\section*{The plume behind a cable chain: limits and scaling}

\textbf{Lecturer:} A cable chain in a horizontal-flow inspection bench sheds $G$ particles per unit time. Model it as a steady point source at the origin, in clean air moving along $+x$ at uniform speed $U$. The eddy diffusivity $K$ is uniform and isotropic; there are no walls, settling or deposition. Let $C$ be the mean number concentration, $r$ the distance from the $x$ axis and $R=\sqrt{x^2+r^2}$. Then
\begin{equation}
U\,\frac{\partial C}{\partial x}=K\nabla^2C+G\,\delta^3(\mathbf r),\qquad C\to0 \text{ far away}.
\label{eq:balance}
\end{equation}

\textbf{Student:} I would drop the mixing along $x$ and write down a Gaussian. Why carry the extra term?

\textbf{Lecturer:} It tells us where the Gaussian ends. Put $C=\phi\,\exp[\frac{1}{2}Ux/K]$. The first derivative cancels, leaving $K\nabla^2\phi-\frac{1}{4}(U^2/K)\phi=-G\delta^3(\mathbf r)$. Its decaying solution is $\phi=G\exp[-\frac{1}{2}UR/K]/(4\pi KR)$, so
\begin{equation}
C=\frac{G}{4\pi KR}\exp\!\left[-\frac{1}{2}\,\frac{U(R-x)}{K}\right].
\label{eq:full}
\end{equation}
Far downstream, at fixed $Ur^2/(Kx)$ and $Ux/K\to\infty$, we have $R-x\to r^2/2x$ and
\begin{equation}
C\simeq\frac{G}{4\pi Kx}\exp\!\left[-\frac{Ur^2}{4Kx}\right].
\label{eq:gauss}
\end{equation}
Setting $C=C_L$ gives the radius at that level:
\begin{equation}
r^2\simeq\frac{4Kx}{U}\,\lambda,\qquad \lambda=\ln\frac{X}{x},\qquad X=\frac{G}{4\pi KC_L},\qquad 0<x\le X.
\label{eq:radius}
\end{equation}

\subsection*{Counting the groups}

\textbf{Student:} That is still five parameters: $G$, $C_L$, $U$, $K$ and $x$.

\textbf{Lecturer:} With $r$ there are six quantities and three independent dimensions: length, time and particle number. Three groups remain:
\begin{equation}
\rho=\frac{Ur}{K},\qquad \xi=\frac{Ux}{K},\qquad \Lambda=\frac{GU}{4\pi K^2C_L}=\frac{UX}{K}.
\label{eq:groups}
\end{equation}
With $s=UR/K$, the level surface of \eqref{eq:full} is
\begin{equation}
s\,e^{(s-\xi)/2}=\Lambda,\qquad \rho^2=s^2-\xi^2.
\label{eq:level}
\end{equation}

\subsection*{Small and large distance}

\textbf{Student:} Your radius formula vanishes at the source, where the air is dirtiest. That cannot be right.

\textbf{Lecturer:} It is being used outside its premise $\xi\gg1$. At $x=0$, \eqref{eq:level} gives $s_0/2=W(\Lambda/2)$, where $W$ is the positive Lambert function, $We^{W}=\Lambda/2$. Differentiating \eqref{eq:level} gives $ds/d\xi=s/(s+2)$, hence
\begin{equation}
\rho=s_0+\frac{s_0}{s_0+2}\,\xi+O(\xi^2)\qquad(\xi\to0).
\label{eq:near}
\end{equation}
For large $\xi$ at fixed $\lambda$, write $s=\xi+\delta$. Then $\delta=2\lambda-2\ln(1+\delta/\xi)=2\lambda-4\lambda/\xi+O(\xi^{-2})$, and $\rho^2=2\xi\delta+\delta^2$ yields
\begin{equation}
r^2=\frac{4Kx\lambda}{U}\left[1+(\lambda-2)\frac{K}{Ux}+O(\xi^{-2})\right].
\label{eq:corr}
\end{equation}
At this order, \eqref{eq:radius} overstates the radius when $0<\lambda<2$ and understates it when $\lambda>2$.

\textbf{Student:} More turbulence must at least widen the dirty region at my inspection station.

\textbf{Lecturer:} Rewrite \eqref{eq:radius} with $u=x/X=4\pi KxC_L/G$:
\begin{equation}
r^2\simeq\frac{G}{\pi UC_L}\,u\ln\frac1u .
\label{eq:u}
\end{equation}
Distance and diffusivity enter through their product. The radius grows up to $u=1/e$, then shrinks. Near closure, $u=1-\eta$ gives $u\ln(1/u)=\eta-\eta^2/2+O(\eta^3)$. For $u>1$ the level is not reached at that station: \eqref{eq:full} gives $C=G/(4\pi Kx)<C_L$ on the axis, and less off it.

\subsection*{The greatest width}

\textbf{Student:} Then the peak width from \eqref{eq:u} does not contain $K$ at all. I don't believe that for arbitrarily strong mixing.

\textbf{Lecturer:} Rightly. Return to \eqref{eq:level} and put $q=\ln(\Lambda/s)$. Then $\xi=s-2q$ and $\rho^2=4q(s-q)$. Since $dq/ds=-1/s$, the stationary point has $q=s/(s+2)$, so
\begin{equation}
\Lambda=s\,e^{s/(s+2)},\qquad \rho_m=s\,\frac{2\sqrt{s+1}}{s+2}.
\label{eq:max}
\end{equation}
The first expression increases with $s$ from zero to infinity, so there is one stationary point. The radius vanishes at both ends of the surface, so this point is the maximum. Expanding \eqref{eq:max} for large and small $s$ gives
\begin{align}
r_m&=\sqrt{\frac{G}{\pi eUC_L}}\left[1-\frac{e}{2\Lambda}+O(\Lambda^{-2})\right] &&(\Lambda\gg1),
\label{eq:large}\\
r_m&=\frac{G}{4\pi KC_L}\left[1-\frac{\Lambda}{2}+O(\Lambda^2)\right] &&(\Lambda\ll1).
\label{eq:small}
\end{align}
The first regime is a slender plume. The second is a nearly spherical cloud, in which mixing outruns the flow.

\textbf{Student:} Where does one become the other?

\textbf{Lecturer:} Define the crossover $\Lambda_c$ by equal leading terms in \eqref{eq:large} and \eqref{eq:small}. This gives $\Lambda_c=$ 1.47. There the full $r_m$ is 0.67 times the common leading value.

The full greatest width follows the nearly spherical limit at small $\Lambda$ and the slender limit at large $\Lambda$, and passes below both where they cross at $\Lambda_c$. The plot shows $\rho_m=Ur_m/K$ from \eqref{eq:max} against $\Lambda$, together with the leading terms of \eqref{eq:large} and \eqref{eq:small}; in these groups no other parameter remains to be fixed.

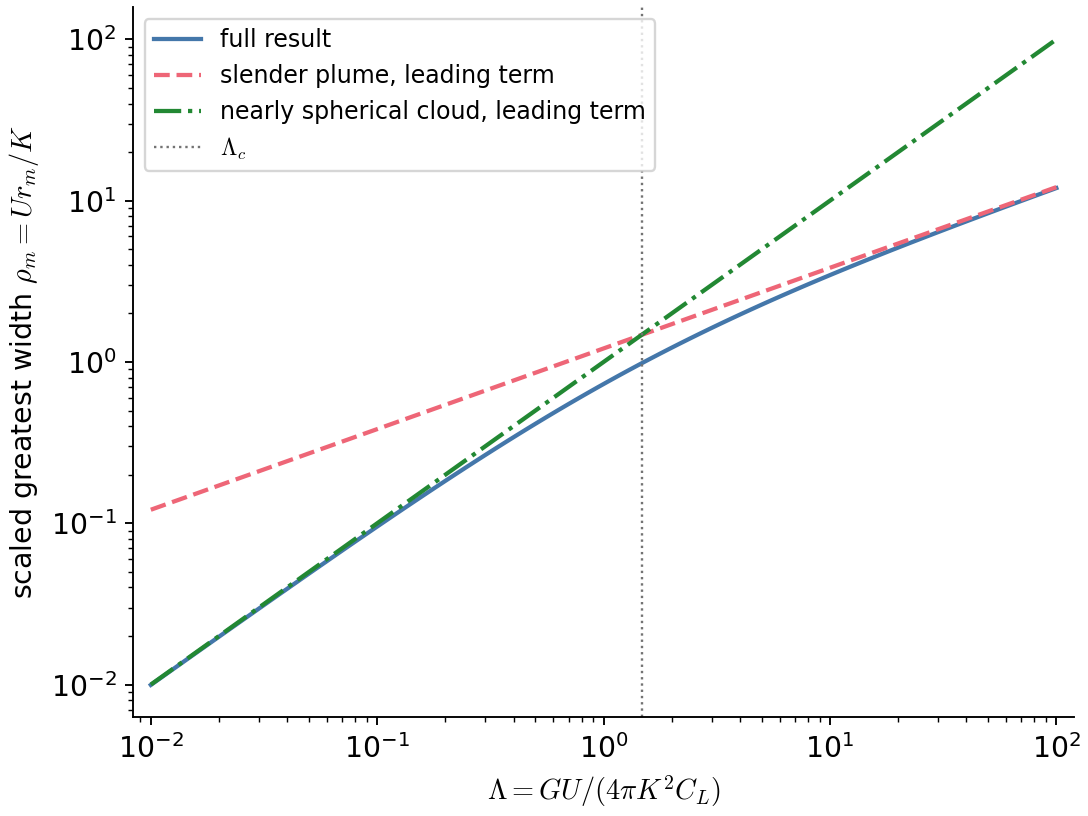

\subsection*{Numbers for the bench}

\textbf{Lecturer:} Set $U=$ 0.4 m/s, $C_L=$ 1000 m$^{-3}$ and an inspection station at $x=$ 0.5 m. For this model chain I assume $G=$ 50 s$^{-1}$ and $K=$ 0.002 m$^2$/s. Then $K/U=$ 5 mm, $X=$ 1.99 m and $\Lambda=$ 398. Changing one parameter at a time gives these crossovers:

\begin{center}
\begin{tabular}{llll}
Parameter & $r_m$ well below & $r_m$ well above & Crossover\\ \hline
$G$ & $\propto G$ & $\propto G^{1/2}$ & 0.185 s$^{-1}$\\
$U$ & independent of $U$ & $\propto U^{-1/2}$ & 1.48 mm/s\\
$K$ & independent of $K$ & $\propto K^{-1}$ & 329 cm$^2$/s\\
$C_L$ & $\propto C_L^{-1/2}$ & $\propto C_L^{-1}$ & 0.270 cm$^{-3}$
\end{tabular}
\end{center}

The bench has $\Lambda$ more than a hundred times $\Lambda_c$, so it lies on the slender side. The leading term of \eqref{eq:large} gives $r_m=$ 121.0 mm; with its correction the result is 120.6 mm, and \eqref{eq:max} gives 120.6 mm.

\textbf{Student:} And at the station itself?

\textbf{Lecturer:} Equation \eqref{eq:radius} gives 117.5 mm and \eqref{eq:corr} gives 117.2 mm. Solving \eqref{eq:level} gives 117.2 mm. In the source plane the radius is 39.3 mm, and the surface reaches 22.4 mm upstream, from $s=W(\Lambda)$ at $\xi=-s$. The leading source-plane radius equals \eqref{eq:radius} on its rising branch at $x=$ 16.0 mm, which marks the crossover in distance.

\textbf{Student:} Suppose the moving chain stirs the air and doubles $K$.

\textbf{Lecturer:} At the station, $u$ rises from 0.251 to 0.503, passing the peak at $1/e$. Equation \eqref{eq:u} changes the radius from 117.5 mm to 117.3 mm: the wider spread is offset by dilution. At four times the original $K$, $u=$ 1.005 exceeds one, and the level is no longer reached there. Halving $G$ instead halves $X$ and, by the leading term of \eqref{eq:large}, reduces the greatest width by a factor 1.41.